## Loop gain and bistability of cross-coupled inverters

Two inverters form a storage loop. Inverter 1 has its input at node 1 and its output at node 2; inverter 2 has its input at node 2 and its output at node 1. The access transistors are off. The node voltages $V_1,V_2$ are measured from the lower supply rail, and the upper rail is at $V_{DD}$. The static transfer curves are

$$V_2=f_1(V_1),\qquad V_1=f_2(V_2).$$

**Premises.** Both curves are continuously differentiable and falling on $[0,V_{DD}]$, and their values lie strictly between the rails: $0<f_i<V_{DD}$. An equilibrium is a pair $(V_1^*,V_2^*)$ that satisfies both equations. Its loop gain is the product of the two slopes, each taken at the input voltage of its own inverter:

$$P=f_1'(V_1^*)\,f_2'(V_2^*).$$

Both slopes are negative or zero, so $P\ge 0$. An equilibrium is called stable if every sufficiently small deviation stays small and decays to zero. A cell is called bistable if it has at least two stable equilibria.

### Problem 1: From two curves to one function

Show that the equilibria are the zeros of a single function $h(V_1)$, and express the slope of $h$ at a zero by the loop gain.

**Solution.** Insert the first transfer equation into the second. An equilibrium obeys $V_1=f_2(f_1(V_1))$, so it is a zero of

$$h(x)=f_2\bigl(f_1(x)\bigr)-x,\qquad 0\le x\le V_{DD}.$$

Conversely, a zero $x^*$ of $h$ gives the equilibrium $V_1^*=x^*$, $V_2^*=f_1(x^*)$. The chain rule yields

$$h'(x^*)=f_2'(V_2^*)\,f_1'(V_1^*)-1=P-1.$$

Hence $h$ rises through zero where $P>1$ and falls through zero where $P<1$. Since the values of $f_2$ lie strictly between the rails,

$$h(0)=f_2(f_1(0))>0,\qquad h(V_{DD})=f_2(f_1(V_{DD}))-V_{DD}<0.$$

By the intermediate value theorem the cell has at least one equilibrium, and no equilibrium lies on a rail.

### Problem 2: Loop gain and stability

Let $J_1(V_1,V_2)$ be the net current that inverter 1 delivers into node 2, and $J_2(V_2,V_1)$ the net current that inverter 2 delivers into node 1. In each case the first argument is the input voltage and the second the output voltage. Both currents are continuously differentiable. At the equilibrium define

$$m_i=-\frac{\partial J_i}{\partial V_{\rm in}}\ge 0,\qquad g_i=-\frac{\partial J_i}{\partial V_{\rm out}}>0 .$$

Each node has a constant capacitance $C_1>0$ or $C_2>0$ to fixed potentials, and a constant capacitance $C_m\ge0$ connects the two nodes. Determine the stability of the equilibrium.

**Solution.** The transfer curve is the set of points with zero net current, $J_i(V_{\rm in},f_i(V_{\rm in}))=0$. Differentiation gives $-m_i-g_if_i'=0$, so

$$f_i'=-\frac{m_i}{g_i},\qquad P=\frac{m_1m_2}{g_1g_2}.$$

Charge conservation at the two nodes reads

$$(C_1+C_m)\dot V_1-C_m\dot V_2=J_2,\qquad (C_2+C_m)\dot V_2-C_m\dot V_1=J_1 .$$

For small deviations $v_1,v_2$ from the equilibrium, to first order,

$$\begin{pmatrix}C_1+C_m&-C_m\\-C_m&C_2+C_m\end{pmatrix}\begin{pmatrix}\dot v_1\\ \dot v_2\end{pmatrix}=-\begin{pmatrix}g_2&m_2\\m_1&g_1\end{pmatrix}\begin{pmatrix}v_1\\v_2\end{pmatrix}.$$

The capacitance matrix has the determinant $D=C_1C_2+C_m(C_1+C_2)>0$ and the inverse

$$\frac1D\begin{pmatrix}C_2+C_m&C_m\\C_m&C_1+C_m\end{pmatrix}.$$

Multiplication by this inverse gives $\dot v=Mv$ with

$$\operatorname{tr}M=-\frac{(C_1+C_m)g_1+(C_2+C_m)g_2+C_m(m_1+m_2)}{D}<0,$$

$$\det M=\frac{g_1g_2-m_1m_2}{D}=\frac{g_1g_2}{D}\,(1-P).$$

The eigenvalues $s$ solve $s^2-s\operatorname{tr}M+\det M=0$. There are three cases.

- $P<1$: the determinant is positive and the trace negative, so both eigenvalues have negative real parts. The equilibrium is stable.
- $P>1$: the determinant is negative, so the eigenvalues are real and of opposite sign. The positive one makes the equilibrium unstable.
- $P=1$: one eigenvalue is zero, and the linear equations do not decide stability.

The capacitances change the eigenvalues but not the sign of $1-P$. The criterion can therefore be read from the static curves.

### Problem 3: An unstable equilibrium has neighbours

Let an equilibrium at $V_1=x^*$ have $P>1$. Show that there are at least two further equilibria, one with smaller and one with larger $V_1$.

**Solution.** By Problem 1, $h(x^*)=0$ and $h'(x^*)=P-1>0$. Hence $h$ is negative at points just left of $x^*$ and positive at points just right of it. The signs at the ends of the supply interval are opposite to these:

| Position | Sign of $h$ |
|---|---|
| $x=0$ | positive |
| just left of $x^*$ | negative |
| just right of $x^*$ | positive |
| $x=V_{DD}$ | negative |

The continuous function $h$ changes sign between the first two positions and again between the last two. The intermediate value theorem gives a zero in $(0,x^*)$ and another in $(x^*,V_{DD})$. Because $f_1$ falls, the equilibrium with the smaller $V_1$ has the larger $V_2$, and vice versa.

### Problem 4: The criterion for bistability

Assume that no equilibrium of the cell has $P=1$. Show that the cell is bistable if and only if it has an equilibrium with $P>1$.

**Solution.** *An equilibrium with $P>1$ implies bistability.* Let $x^*$ be its position. Problem 3 provides zeros of $h$ to its right. Since $h$ is positive on a small interval next to $x^*$, these zeros form a closed set that keeps a distance from $x^*$, and there is a smallest one, $x_R$. Between $x^*$ and $x_R$ the function $h$ is positive, so it cannot reach zero at $x_R$ with a positive slope: $h'(x_R)\le0$. Thus $P\le1$ at $x_R$, and the assumption leaves $P<1$. By Problem 2 this equilibrium is stable. The same argument, applied to the largest zero $x_L$ left of $x^*$, gives a second stable equilibrium.

*Bistability implies an equilibrium with $P>1$.* Let $x_a<x_b$ be the positions of two stable equilibria. Since $P=1$ is excluded and $P>1$ means instability, both have $P<1$, and $h$ falls through zero at both. It is then negative just right of $x_a$ and positive just left of $x_b$. Let $x_c$ be the smallest zero between them. Since $h$ is negative between $x_a$ and $x_c$, its slope at $x_c$ is not negative, so $P\ge1$ there. The assumption leaves $P>1$.

### Problem 5: The transfer curve of a subthreshold inverter

Model the currents of the n-channel and p-channel transistors below threshold by

$$I_n=I_0\,e^{(V_{\rm in}+\lambda V_{\rm out})/(nU)}\left(1-e^{-V_{\rm out}/U}\right),$$

$$I_p=I_0\,e^{[V_{DD}-V_{\rm in}+\lambda(V_{DD}-V_{\rm out})]/(nU)}\left(1-e^{-(V_{DD}-V_{\rm out})/U}\right).$$

Here $U=k_BT/q$ is the thermal voltage with the elementary charge $q$, $n\geq 1$ is the slope factor, and $\lambda\ge0$ describes the lowering of the threshold by the drain voltage. The two transistors are matched: $I_0$, $n$ and $\lambda$ are the same for both. Find the transfer curve and its slope at the midpoint $V_{\rm in}=V_{\rm out}=V_{DD}/2$.

**Solution.** Measure voltages from the midpoint in units of $U$:

$$x=\frac{V_{\rm in}-V_{DD}/2}{U},\qquad y=\frac{V_{\rm out}-V_{DD}/2}{U},\qquad b=\frac{V_{DD}}{2U}.$$

In the static state $I_n=I_p$. The logarithm of this equation is

$$\frac{2x+2\lambda y}{n}=\ln\frac{1-e^{-b+y}}{1-e^{-b-y}} .$$

Solved for the input, the transfer curve is $x=-\varphi(y)$ with

$$\varphi(y)=\lambda y+\frac n2\ln\frac{1-e^{-b-y}}{1-e^{-b+y}},\qquad -b<y<b .$$

The function $\varphi$ is odd. Its derivative,

$$\varphi'(y)=\lambda+\frac n2\left(\frac1{e^{b+y}-1}+\frac1{e^{b-y}-1}\right),$$

is positive and even, and $\varphi$ runs from $-\infty$ to $+\infty$. Each input voltage therefore gives one output voltage strictly between the rails, and the transfer curve falls. Also, $I_n$ rises and $I_p$ falls with $V_{\rm out}$, so $J=I_p-I_n$ has $g>0$. The premises of the preceding problems are met.

The slope of the transfer curve is $dy/dx=-1/\varphi'(y)$. At the midpoint it equals $-A$, with the midpoint gain

$$A=\frac1{\varphi'(0)}=\left(\lambda+\frac{n}{e^{b}-1}\right)^{-1}.$$

### Problem 6: All equilibria of the symmetric cell

Two identical inverters of Problem 5 are cross-coupled. Find the number of equilibria and their stability for $A>1$, and the supply voltage above which $A>1$ holds when $\lambda<1$.

**Solution.** Let $y_1,y_2$ be the scaled node voltages. The two transfer equations are $y_1=-\varphi(y_2)$ and $y_2=-\varphi(y_1)$. Since $\varphi$ is odd, they combine to $\varphi(\varphi(y_1))=y_1$.

Suppose $\varphi(y_1)>y_1$. Because $\varphi$ rises, $\varphi(\varphi(y_1))>\varphi(y_1)>y_1$, which contradicts the equation. The assumption $\varphi(y_1)<y_1$ fails in the same way. Every equilibrium thus satisfies

$$\varphi(y_1)=y_1,\qquad y_2=-y_1 .$$

One solution is $y_1=0$, the midpoint. For the others, consider $\psi(y)=\varphi(y)-y$ on $0\le y<b$. Its second derivative is

$$\psi''(y)=\frac n8\left[\frac1{\sinh^2\frac{b-y}2}-\frac1{\sinh^2\frac{b+y}2}\right]>0\qquad(0<y<b),$$

so $\psi$ is strictly convex. It starts at $\psi(0)=0$ with slope $1/A-1<0$ and tends to $+\infty$ as $y\to b$. It therefore has a zero $y_s$ in $(0,b)$. A strictly convex function has at most two zeros, and $0$ and $y_s$ are these two. As $\varphi$ is odd, $-y_s$ is also a solution. The cell has exactly three equilibria: $y_1=0$ and $y_1=\pm y_s$.

Since $\varphi'$ is even, the loop gain at an equilibrium is

$$P=\frac1{\varphi'(y_1)\,\varphi'(y_2)}=\frac1{\varphi'(y_1)^2}.$$

At the midpoint $P=A^2>1$, which means instability. At $y_s$ the convex function $\psi$ returns to zero from below with positive slope, so $\varphi'(y_s)>1$ and $P<1$. Both outer equilibria are stable.

The condition $A>1$ means $\lambda+n/(e^b-1)<1$. For $\lambda<1$ this is equivalent to

$$V_{DD}>V_{\min}=2U\ln\left(1+\frac{n}{1-\lambda}\right).$$

### Problem 7: A subthreshold cell at low supply

A cell of two identical inverters runs at $V_{DD}$ = 0.2 V. Each transfer curve passes through the midpoint with gain $A$ = 20.

1. Decide from the gain alone whether the midpoint is stable and whether there are other equilibria. Find how small deviations from the midpoint evolve.
2. Inverter 2 is replaced by one whose curve passes through the same midpoint with gain $A_2$. Find the $A_2$ above which the midpoint remains unstable.
3. Use the model of Problem 5 with an assumed temperature of 300 K and an assumed slope factor $n$ = 1.4. Find $\lambda$, the stored voltages, their loop gain and $V_{\min}$.

**Solution.** *Part 1.* Both slopes at the midpoint are $-A$. Their product is $P=A^2$, which is 400. This exceeds 1, so the midpoint is unstable by Problem 2, and by Problem 3 there is at least one further equilibrium on each side.

For identical inverters write $g_1=g_2=g$, $m_1=m_2=Ag$ and $C_1=C_2=C$. The equations of Problem 2 then separate into the difference and the sum of the deviations:

$$\frac{d}{dt}(v_1-v_2)=\frac{(A-1)\,g}{C+2C_m}(v_1-v_2),\qquad \frac{d}{dt}(v_1+v_2)=-\frac{(A+1)\,g}{C}(v_1+v_2).$$

The difference grows at 19 times the rate $g/(C+2C_m)$, while the sum decays at 21 times the rate $g/C$. The nodes move apart.

*Part 2.* The loop gain is now $P=A A_2$. It exceeds 1 for $A_2>1/A$, which is 0.0500. The second inverter may thus have a midpoint gain below 1: the criterion concerns the product and not each slope separately.

*Part 3.* The gain formula of Problem 5 gives

$$\lambda=\frac1A-\frac{n}{e^b-1}.$$

With $U$ = 25.9 mV and $b$ = 3.87, this is $\lambda$ = 0.0201, which is positive as the model requires.

For the stored state put $y_s=b-\delta$, where $\delta U$ is the distance of the high node from the upper rail. The equation $\varphi(y_s)=y_s$ becomes

$$\lambda(b-\delta)+\frac n2\ln\frac{1-e^{-2b+\delta}}{1-e^{-\delta}}=b-\delta .$$

Its numerical solution is $\delta$ = 0.00449. Since $y_2=-y_1$, the low node lies equally far above the lower rail. The results of the model are:

| Quantity | Value |
|---|---|
| Low node voltage | 0.116 mV |
| High node voltage | 199.884 mV |
| Loop gain at the midpoint | 400 |
| Loop gain at each stored state | 4.13 × 10⁻⁵ |
| Minimum supply $V_{\min}$ | 45.9 mV |

The stored states have $P<1$ and are stable, and the midpoint between them has $P>1$. By Problem 6 there are no other equilibria. The supply of 0.2 V lies above $V_{\min}$ for the same $n$, $\lambda$ and temperature, so the model cell is bistable.

The supply voltage $V_{DD}$ is varied from just above $V_{\min}$ to 0.2 V in the plot of the loop gains, with $n$ = 1.4, $\lambda$ = 0.0201 and a temperature of 300 K held fixed. Both loop gains start close to 1. With rising supply the midpoint moves further above $P=1$ and the two stored states, which share one curve, move further below it.

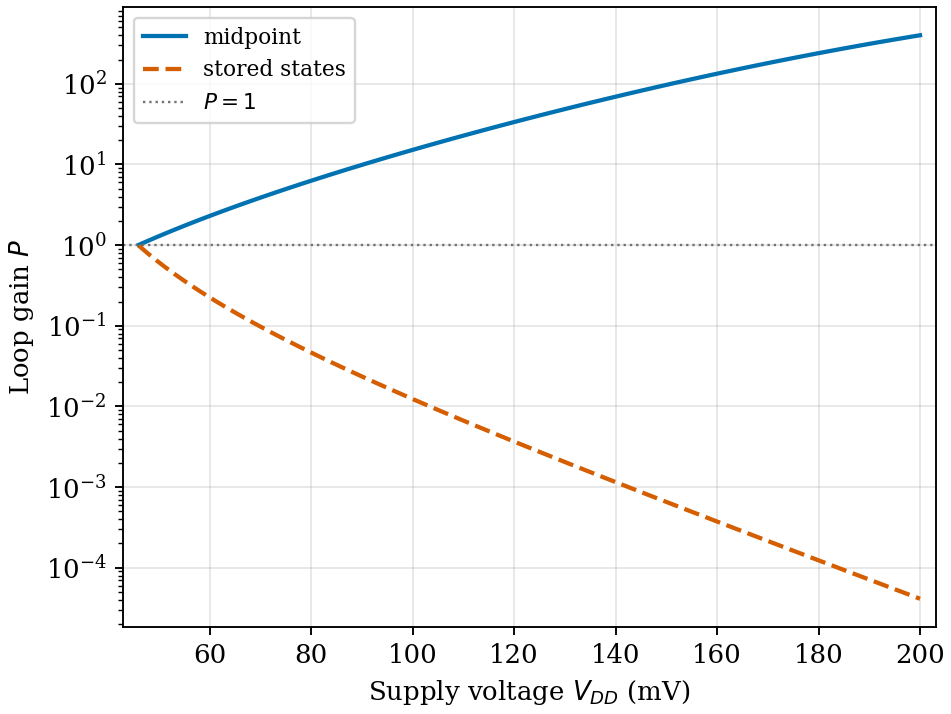

